Total absorption oscillator strength of 4d→4f and 4p→4d in Sn⁹⁺: limits and scaling

RESULT AND CONVENTIONS

For an ion in the configuration 4p⁶4d^N, the absorption strengths of the two arrays are

f_f = N E_f R_f² / 5    (4d→4f)
f_p = 2(10 − N) E_p R_p² / 15    (4p→4d)

Here f is averaged over all states of 4d^N and summed over all final states of the array. E is the excitation energy in rydbergs (Ry), and R is the radial integral ∫u r u′ dr in Bohr radii (a₀), with normalised reduced radial functions u and u′. The premises are nonrelativistic electric-dipole absorption, one radial function per subshell, one energy per array, and no configuration mixing. Mixing and energy spread are added further down.

Sn⁹⁺ has N = 5. The numbers below belong to a model with these assumed parameters:

E_f = 95 eV, R_f = 0.9 a₀
E_p = 85 eV, R_p = 1.0 a₀

WHERE THE FACTORS COME FROM

The state average is isotropic, so the z component of the dipole suffices:

f = (2mE/ħ²) Σ |⟨final|z|initial⟩|²

For one spin direction, the angular sum over m is Σ |⟨l′m|cos θ|lm⟩|² = l_>/3, where l_> is the larger of l and l′. Two spin directions give 2 for d→f and 4/3 for p→d.

The average over all states of 4d^N equals the average over its determinants. In that average each of the ten 4d spin-orbitals is filled with probability N/10 and empty with probability (10 − N)/10.

- 4d→4f needs a filled 4d orbital, and 4f is empty. The factor is 2 · N/10 = N/5.
- 4p→4d needs an empty 4d orbital, and 4p is full. The factor is (4/3)(10 − N)/10 = 2(10 − N)/15.

Different one-electron jumps from a determinant lead to different determinants, so their squared amplitudes add.

DIMENSIONAL ANALYSIS

From m, ħ, an energy E and a length r one can form one independent dimensionless group, mEr²/ħ². The definition of f is linear in it. Because m·Ry·a₀²/ħ² = 1/2, the prefactor in the definition of f becomes 1 in the units used here. Energy and radius therefore enter through one number per array:

g_f = E_f R_f²,  g_p = E_p R_p²

f = f_f + f_p = [20 g_p + N(3g_f − 2g_p)] / 15

Doubling an energy doubles the strength of its array; doubling a radial integral multiplies it by 4.

The model has g_f = 5.66 and g_p = 6.25. For Sn⁹⁺ this gives

f_f = 5.66
f_p = 4.16
f = 9.82

FEW OR MANY 4d ELECTRONS

Hold g_f and g_p fixed and write γ = g_f/g_p.

Near N = 0 the 4p→4d array leads:

f = (4g_p/3) [1 + N(3γ − 2)/20]

Near N = 10 the 4d→4f array leads. With h = 10 − N holes,

f = 2g_f [1 + h(2/γ − 3)/30]

Both forms hold for every N from 0 to 10, because f is linear in N. The total rises with N if γ > 2/3, falls if γ < 2/3, and does not depend on N at γ = 2/3. The model has γ = 0.905, so its total rises, by 0.298 per added 4d electron.

The total climbs gently with N, while the rising 4d→4f strength crosses the falling 4p→4d strength between N = 4 and N = 5. The lines show f, f_f and f_p with g_f = 5.66 and g_p = 6.25 held fixed; only whole values of N are configurations.

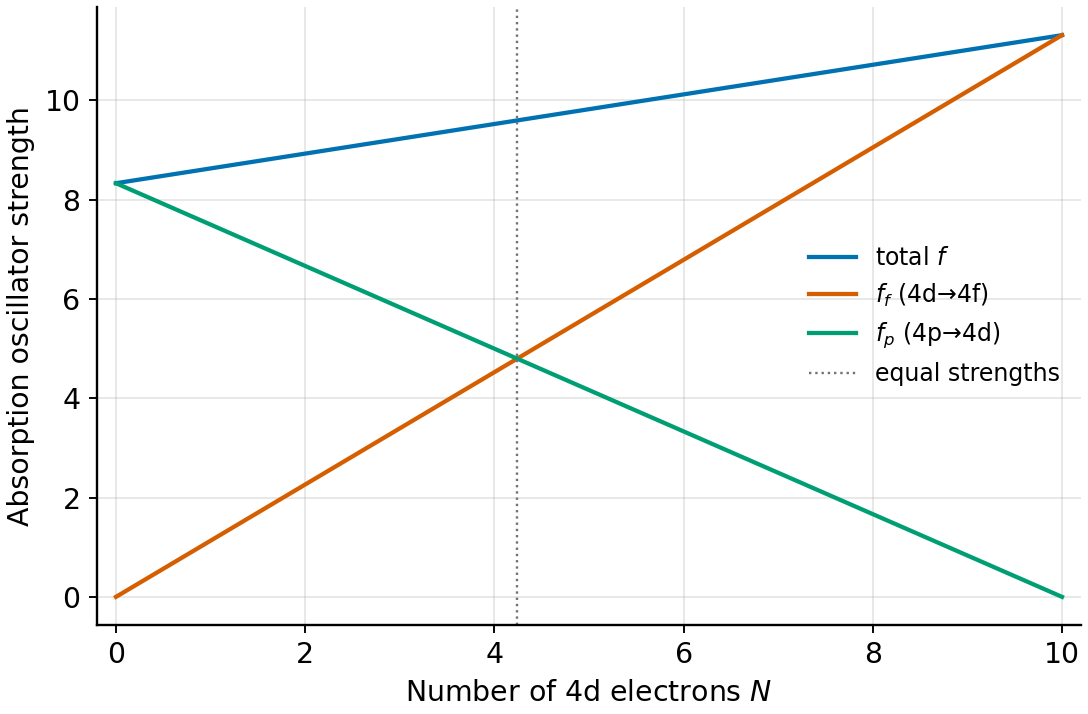

The arrays are equally strong when 3N g_f = 2(10 − N) g_p, that is, at

N* = 20 / (2 + 3γ)

For γ = 1 this is N* = 4. The model gives N* = 4.24, so 4p→4d is the stronger array up to N = 4 and 4d→4f from N = 5 on. With g_f and g_p kept at their Sn⁹⁺ values:

N | f_f | f_p | f
0 | 0 | 8.33 | 8.33
2 | 2.26 | 6.66 | 8.93
4 | 4.52 | 5.00 | 9.52
5 | 5.66 | 4.16 | 9.82
8 | 9.05 | 1.67 | 10.7
10 | 11.3 | 0 | 11.3

SMALL AND LARGE ENERGIES AND RADII

At fixed N between 1 and 9, the ratio of the arrays is

ρ = f_f/f_p = 3N E_f R_f² / [2(10 − N) E_p R_p²]

For small E_f or R_f, ρ is small and f = f_p(1 + ρ). For large E_f or R_f, f = f_f(1 + 1/ρ). Small and large E_p or R_p exchange the two cases. The crossover is ρ = 1. Changing one parameter of the model at a time, it lies at

E_f = 70.0 eV, or R_f = 0.772 a₀, or
E_p = 115 eV, or R_p = 1.17 a₀.

The model itself has ρ = 1.36. For small changes, with φ = f_f/f,

δf/f = φ(δE_f/E_f + 2δR_f/R_f) + (1 − φ)(δE_p/E_p + 2δR_p/R_p)

An increase of R_f by 1 % thus raises the total by 1.15 % to first order.

A CEILING FOR 4d→4f

The large-g_f regime has an end if 4d and 4f are orbitals of the same local central potential v(r) and E_f is their energy difference. In Ry and a₀ the radial Hamiltonian is

h_l = −d²/dr² + l(l+1)/r² + v(r)

Let u be a normalised bound orbital with angular momentum l. Then

(h_{l+1} r − r h_l)u = −2u′ + 2(l+1)u/r

where u′ now means du/dr. Multiply by ru and integrate. The first term gives −∫r(u²)′dr = 1 and the second gives 2(l+1). Completeness of the radial functions with l+1 then yields

Σ E R² = 1 + 2(l+1)

with the sum over all bound and continuum states of angular momentum l+1. For 4d it equals 7. If 4f is the lowest f orbital and lies above 4d, every term is positive, and so

g_f ≤ 7,  f_f ≤ 7N/5

The model uses 80.8 % of this ceiling. At its E_f, the radial integral cannot exceed 1.00 a₀ under these premises.

For 4p→d the sum is 5, but 3d lies below 4p in the level order taken here and contributes a negative term. The positivity argument therefore gives no ceiling for g_p.

LARGE NUCLEAR CHARGE

Take the formal limit of large nuclear charge Z at fixed electron number, still nonrelativistic and without mixing. The radial functions become hydrogenic, and for equal n

R² = (36/Z²)(16 − l_>²)

This is 36·7/Z² for 4d–4f and 36·12/Z² for 4p–4d. The Z² terms of the orbital energies cancel in each difference, because n = 4 on both sides. What remains is E = aZ + b + …, with a > 0 taken for both arrays. Writing the next term of the radial integral as a factor 1 + σ/Z gives

g = g_∞ [1 + (b/a + 2σ)/Z + …],  g_∞ ∝ 1/Z

The strengths fall as 1/Z. The first correction becomes as large as the leading term at Z = |b/a + 2σ|, which marks the crossover out of this regime. The leading total is

f = (36/5Z) [7N a_f + 8(10 − N) a_p]

and the crossover between the arrays tends to a constant:

N* = 10·8 / (8 + 7a_f/a_p)

For a_f = a_p this is 16/3. In that case γ = 7/12, which is below 2/3, so the total falls with N, opposite to the model of Sn⁹⁺.

ENERGY SPREAD WITHIN AN ARRAY

Let line j have energy E_j and a share w_j of the summed |z|² of its array. The array strength contains Σw_jE_j = Ē. With E set to this weighted mean, the formulas hold for any spread. Using another centre E_c instead changes the strength of that array by the relative amount (E_c − Ē)/Ē.

A mean wavelength taken with the same weights gives a different energy. Expanding 1/E_j about Ē, for deviations small against Ē, yields

hc/λ̄ = Ē(1 − σ_E²/Ē² + …)

where σ_E is the weighted standard deviation. For an assumed σ_E = 5 eV in the 4d→4f array, this choice lowers f_f by 0.277 %. The correction grows quadratically, and its leading term would equal the main term at σ_E = Ē, outside the expansion.

MIXING OF THE TWO ARRAYS

Let the dipole lead from the initial state to √s_f |A⟩ + √s_p |B⟩, where A belongs to 4d→4f and B to 4p→4d. Both are normalised, and

s_f = N R_f²/5,  s_p = 2(10 − N)R_p²/15

The model has one real coupling V = ⟨A|H|B⟩, the same for all initial states and polarisations, and mixes the final states alone. The sum of energy times squared amplitude does not depend on the basis, so

f = E_f s_f + E_p s_p + 2√(s_f s_p) V

with V in Ry. Mixing leaves s_f + s_p unchanged but shifts f linearly in V.

With δ = (E_f − E_p)/2 > 0, the mixed energies are (E_f + E_p)/2 ± √(δ² + V²). The upper state carries

s₊ = (s_f + s_p)/2 + [δ(s_f − s_p)/2 + V√(s_f s_p)] / √(δ² + V²)

Small |V|/δ:  s₊ = s_f + (V/δ)√(s_f s_p) + …

Large V/δ, V > 0:  s₊ = (√s_f + √s_p)²/2 + (δ/V)(s_f − s_p)/2 − (δ/V)²√(s_f s_p)/2 + …

The crossover for this redistribution is |V| = δ, here 5 eV. The total reacts on a larger scale. Since E_f s_f + E_p s_p ≥ 2√(E_f E_p s_f s_p), the relative shift of f is at most |V|/√(E_f E_p). That scale is 89.9 eV in the model.

An assumed V = 10 eV puts the model on the strong-mixing side. The upper state, at 101 eV, holds 96.7 % of s_f + s_p. The total strength rises from 9.82 to 10.9, a change of 11.0 %. A negative V of the same size lowers the total by the same amount.